# Kill-ratio inflation by clustered undetected defects

## Premises and notation

The problems concern the defects of one inspected layer and rest on four premises.

1. Each die has a defect intensity $\lambda$, drawn from a gamma distribution with mean $L>0$ and shape $a>0$:
$$f(\lambda)=\frac{(a/L)^a}{\Gamma(a)}\,\lambda^{a-1}e^{-a\lambda/L}.$$
Its variance is $L^2/a$, so a smaller $a$ means stronger clustering. Given $\lambda$, the number of defects on the die is Poisson with mean $\lambda$.
2. Inspection captures each defect with probability $c$, where $0<c\le 1$. It reports no false counts and leaves the defects unchanged.
3. Each defect kills the die with the true kill probability $k$, where $0\le k<1$. Capture and kill are independent of each other, independent from defect to defect, and independent of $\lambda$.
4. A die survives all other causes of failure with probability $s$, where $0<s\le 1$, independently of everything above. It is good if it survives these causes and none of its defects kills it.

Let $n$ be the number of captured defects on a die and $u$ the number of missed ones. Let $P_n$ be the fraction of dies with $n$ captured defects and $Y_n$ the yield of those dies. Both are population values, free of sampling error. The **kill ratio** compares dies with one and with zero captured defects:

$$K=1-\frac{Y_1}{Y_0}.$$

Averages over $\lambda$ use the gamma integral, valid for $p>0$ and $q>0$:

$$\int_0^\infty \lambda^{p-1}e^{-q\lambda}\,d\lambda=\frac{\Gamma(p)}{q^p}. \tag{1}$$

## Problem 1. Captured and missed counts

Find the joint distribution of $n$ and $u$ at fixed $\lambda$. Then find $P_n$, the mean and variance of $n$, and the covariance of $n$ and $u$ over all dies.

**Solution.** The die has $n+u$ defects, of which a binomial selection of $n$ is captured:

$$P(n,u\mid\lambda)=\frac{e^{-\lambda}\lambda^{n+u}}{(n+u)!}\binom{n+u}{n}c^n(1-c)^u
=\frac{e^{-c\lambda}(c\lambda)^n}{n!}\cdot\frac{e^{-(1-c)\lambda}[(1-c)\lambda]^u}{u!}. \tag{2}$$

At fixed $\lambda$ the two counts are therefore independent Poisson variables with means $c\lambda$ and $(1-c)\lambda$.

Multiply the first factor by $f(\lambda)$ and integrate, using (1) with $p=a+n$ and $q=c+a/L$:

$$P_n=\frac{\Gamma(a+n)}{n!\,\Gamma(a)}\left(\frac{a}{a+cL}\right)^{a}\left(\frac{cL}{a+cL}\right)^{n}. \tag{3}$$

This is a negative binomial distribution with the same shape $a$. The laws of total expectation and total variance give its mean $m$ and variance $v$:

$$m=cL,\qquad v=cL+c^2\frac{L^2}{a}=m+\frac{m^2}{a}. \tag{4}$$

The covariance at fixed $\lambda$ is zero, so the covariance over all dies is that of the two conditional means:

$$\operatorname{Cov}(n,u)=c(1-c)\frac{L^2}{a}.$$

It is positive for $c<1$. The shared intensity correlates the missed count with the captured count.

## Problem 2. What a captured count reveals

Find the distribution of $\lambda$ among dies with $n$ captured defects, and the mean number of missed defects on those dies.

**Solution.** By Bayes' theorem the conditional density is the product of $f(\lambda)$ and the Poisson probability of $n$, divided by $P_n$. Its dependence on $\lambda$ is $\lambda^{a+n-1}e^{-(c+a/L)\lambda}$, and (1) fixes the normalisation:

$$f(\lambda\mid n)=\frac{q^{a+n}}{\Gamma(a+n)}\,\lambda^{a+n-1}e^{-q\lambda},\qquad q=\frac{a+cL}{L}. \tag{5}$$

This is a gamma density with shape $a+n$ and mean $(a+n)/q$. At fixed $\lambda$ the missed count has mean $(1-c)\lambda$ whatever the value of $n$. Hence

$$E[u\mid n]=(a+n)\,b,\qquad b=\frac{1-c}{q}=\frac{(1-c)L}{a+cL}. \tag{6}$$

Each additional captured defect raises the expected number of missed defects by $b$. Dies with zero captured defects carry on average $ab$ missed ones, and dies with one captured defect carry $(a+1)b$.

## Problem 3. Yield at a given captured count

Calculate $Y_n$.

**Solution.** A die with counts $n$ and $u$ is good with probability $s(1-k)^{n+u}$. First average over $u$ at fixed $\lambda$, using (2):

$$\sum_{u=0}^{\infty}(1-k)^u\,\frac{e^{-(1-c)\lambda}[(1-c)\lambda]^u}{u!}=e^{-k(1-c)\lambda}.$$

Then average over $\lambda$ with the density (5). By (1),

$$\int_0^\infty e^{-k(1-c)\lambda}f(\lambda\mid n)\,d\lambda=\left[\frac{q}{q+k(1-c)}\right]^{a+n}=(1+kb)^{-(a+n)}.$$

The yield is therefore

$$Y_n=s\,(1-k)^n\,(1+kb)^{-(a+n)}. \tag{7}$$

The factor $(1-k)^n$ is the probability of surviving the captured defects. The last factor is the probability of surviving the missed ones, and it falls with $n$ whenever $kb>0$.

## Problem 4. The kill ratio

Find $K$ and determine when it exceeds $k$. Express the result also in terms of odds.

**Solution.** In the ratio $Y_1/Y_0$ the factors $s$ and $(1+kb)^{-a}$ cancel, leaving

$$1-K=\frac{1-k}{1+kb}. \tag{8}$$

Inserting $b$ from (6) gives

$$\boxed{K=1-(1-k)\,\frac{a+cL}{a+cL+k(1-c)L}} \tag{9}$$

The excess over the true kill probability is

$$K-k=\frac{k(1-k)\,b}{1+kb}=\frac{k(1-k)(1-c)L}{a+cL+k(1-c)L}. \tag{10}$$

The denominator is positive. Thus **$K>k$ when $c<1$ and $0<k<1$**, while $K=k$ when $c=1$ or $k=0$. The comparison charges the captured defect with the damage done by the additional missed defects found in Problem 2.

Equation (8) can be rearranged to $K=k(1+b)/(1+kb)$. Dividing this by (8) gives

$$\frac{K}{1-K}=(1+b)\,\frac{k}{1-k},\qquad 1+b=\frac{a+L}{a+cL}. \tag{11}$$

The odds of a kill are multiplied by a factor that does not depend on $k$.

## Problem 5. Trends and bounds

For $c<1$ and $0<k<1$, find how $K$ changes with $a$, $c$ and $L$. Bound $K$ when the clustering is unknown.

**Solution.** The three parameters enter (8) through $b$, and

$$\frac{\partial K}{\partial b}=\frac{k(1-k)}{(1+kb)^2}>0.$$

From (6),

$$\frac{\partial b}{\partial a}=-\frac{(1-c)L}{(a+cL)^2},\qquad
\frac{\partial b}{\partial c}=-\frac{L(a+L)}{(a+cL)^2},\qquad
\frac{\partial b}{\partial L}=\frac{(1-c)a}{(a+cL)^2}.$$

The inflation therefore grows with stronger clustering, with poorer capture and with a larger mean defect count.

As $a\to\infty$ the variance of $\lambda$ vanishes, $b\to0$ and $K\to k$. In this unclustered limit the missed defects lower $Y_0$ and $Y_1$ by the same factor $e^{-k(1-c)L}$, which cancels. Inflation thus requires clustering and incomplete capture together.

As $a\to0$, $b$ rises to $(1-c)/c$. For every finite positive $a$ it follows that

$$k<K<\frac{k}{c+k(1-c)}<\frac{k}{c}. \tag{12}$$

## Problem 6. Recovering the true kill probability

Can the inflation be detected from the complete set of $P_n$ and $Y_n$ if $c$ and $s$ are unknown? Show how to obtain $k$ when $c$ is known.

**Solution.** Equations (7) and (8) give

$$Y_n=Y_0\,(1-K)^n. \tag{13}$$

Every pair of neighbouring counts returns the same inflated ratio, $1-Y_{n+1}/Y_n=K$.

Now consider a second process with the same shape $a$, complete capture, mean defect count $cL$, true kill probability $K$ and background survival probability $Y_0$. By (3) it has the same $P_n$ as the first. Its $b$ is zero, so by (7) and (13) it also has the same $Y_n$. Captured counts and pass or fail results cannot distinguish the two processes, and the inflation cannot be detected from them without further information.

If $c$ is known, (4) supplies the remaining parameters from the mean and variance of the captured counts:

$$a=\frac{m^2}{v-m},\qquad L=\frac{m}{c},\qquad b=\frac{1-c}{c}\,\frac{m}{a+m}. \tag{14}$$

Solving (8) for $k$ then gives

$$k=\frac{K}{1+b(1-K)}. \tag{15}$$

## Problem 7. Consequence for a yield forecast

Find the overall yield $Y$. For $c<1$ and $0<k<1$, compare it with two forecasts that use $K$ as if it were the true kill probability: one applies it to all defects, the other to the captured defects alone.

**Solution.** The argument that led to (2), with killing in place of capture, shows that the number of killing defects at fixed $\lambda$ is Poisson with mean $k\lambda$. It is zero with probability $e^{-k\lambda}$. Averaging over $f(\lambda)$ with (1) gives

$$Y=s\left(1+\frac{kL}{a}\right)^{-a}. \tag{16}$$

The two forecasts replace $kL$ by $KL$ and by $KcL$:

$$Y_{\mathrm{all}}=s\left(1+\frac{KL}{a}\right)^{-a},\qquad Y_{\mathrm{cap}}=s\left(1+\frac{KcL}{a}\right)^{-a}. \tag{17}$$

By (12), $cK<k<K$, and therefore

$$Y_{\mathrm{all}}<Y<Y_{\mathrm{cap}}.$$

The first forecast overstates the loss, because $K$ already contains damage from missed defects and is then applied to those defects again. The second understates it, because the inflation of $K$ is smaller than the factor $1/c$ needed to make up for the missed defects.

## Problem 8. Bright-field inspection of a logic metal layer

Bright-field inspection of a logic metal layer captures 60 percent of the defects. Treat the layer as a model system obeying the four premises, with the assumed parameters $L=1.5$ defects per die, $a=0.5$, $k=0.2$ and $s=0.9$. All results below are those of this model.

(a) Find the kill ratio and its inflation.

(b) Repeat the calculation for the assumed shapes 0.2, 2 and 10, and for the two limits of $a$.

(c) Compare the overall yield with the two forecasts of Problem 7.

(d) Find the capture rate needed to keep $K$ within 10 percent of $k$.

(e) Recover $k$ from the observable quantities, first with the correct capture rate and then with the mistaken values 50 and 70 percent.

**Solution.**

(a) Equation (6) gives $b=0.429$. Equations (3), (6) and (7) describe the two groups of dies:

| Captured defects $n$ | Fraction $P_n$ | Mean missed count | Yield $Y_n$ |
|---|---|---|---|
| 0 | 0.598 | 0.214 | 0.8637 |
| 1 | 0.192 | 0.643 | 0.6364 |

The kill ratio is

$$K=1-\frac{0.6364}{0.8637}=0.263,$$

in agreement with (9). It exceeds the true value 0.2 by 31.6 percent of that value.

(b) At fixed $c$, $L$ and $k$, equations (6) and (8) give:

| Shape $a$ | $b$ | $K$ | $K/k$ |
|---|---|---|---|
| $a\to0$ | 0.667 | 0.294 | 1.47 |
| 0.2 | 0.545 | 0.279 | 1.39 |
| 0.5 | 0.429 | 0.263 | 1.32 |
| 2 | 0.207 | 0.232 | 1.16 |
| 10 | 0.0550 | 0.209 | 1.04 |
| $a\to\infty$ | 0 | 0.2 | 1 |

The kill ratio falls from the upper bound 0.294 of (12) towards $k$ as the clustering weakens.

How complete must capture be for the kill ratio to approach the true kill probability? The plot shows $K$ against $c$ at fixed $L=1.5$ and $k=0.2$, for the four finite shapes of the table and the upper bound $a\to0$. Every curve falls to $k$ only at $c=1$, and the stronger the clustering, the higher the capture rate needed to bring $K$ within the 10 percent tolerance of part (d).

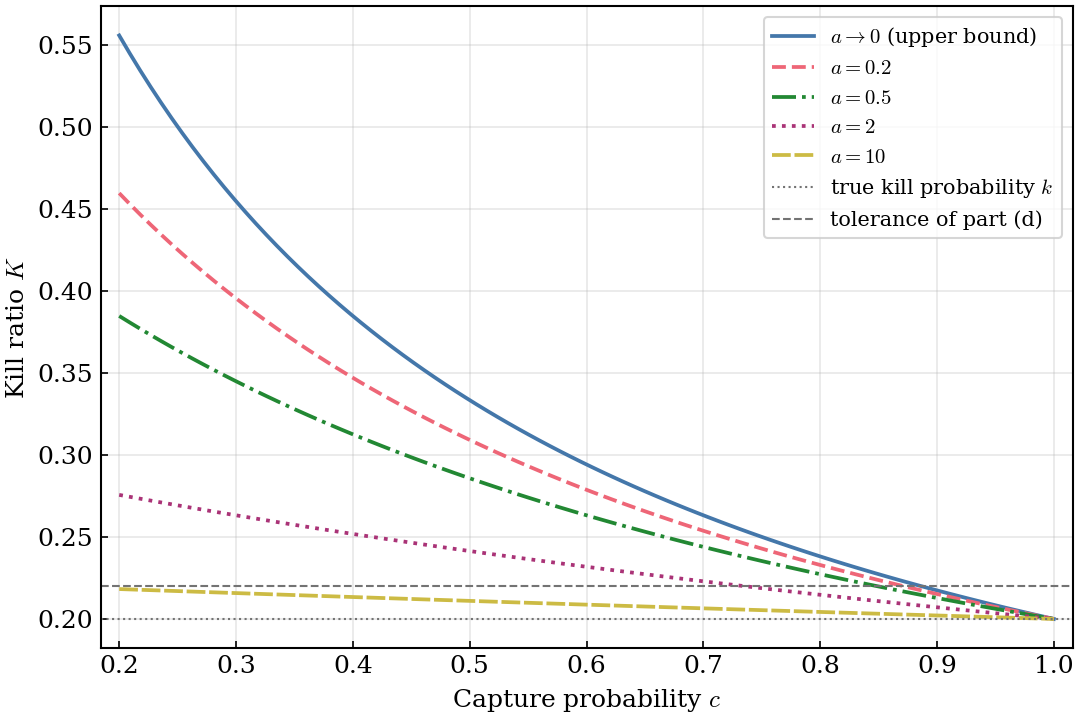

(c) Equation (16) gives a yield of 71.2 percent. By (17), applying $K$ to all defects predicts 67.3 percent, and applying it to the captured defects alone predicts 74.1 percent.

(d) The requirement is $K/k=(1+b)/(1+kb)\le1+\varepsilon$ with $\varepsilon=0.1$. Since $(1+\varepsilon)k<1$, it is equivalent to

$$b\le b_*=\frac{\varepsilon}{1-(1+\varepsilon)k}=0.128.$$

Solving (6) for the capture rate gives

$$c\ge\frac{L-ab_*}{L(1+b_*)}=0.848.$$

Capture would have to rise from 60 percent to about 85 percent.

(e) The captured counts have mean $m=0.900$ and variance $v=2.52$, from which (14) returns $a=0.500$. A capture rate mistakenly set to 50 percent gives $b=0.643$, and (15) overcorrects to $k=0.179$. A rate set to 70 percent gives $b=0.276$ and undercorrects to $k=0.219$. With the correct rate of 60 percent, (14) gives $b=0.429$, and (15) reduces the observed kill ratio $K=0.263$ to the true kill probability $k=0.200$.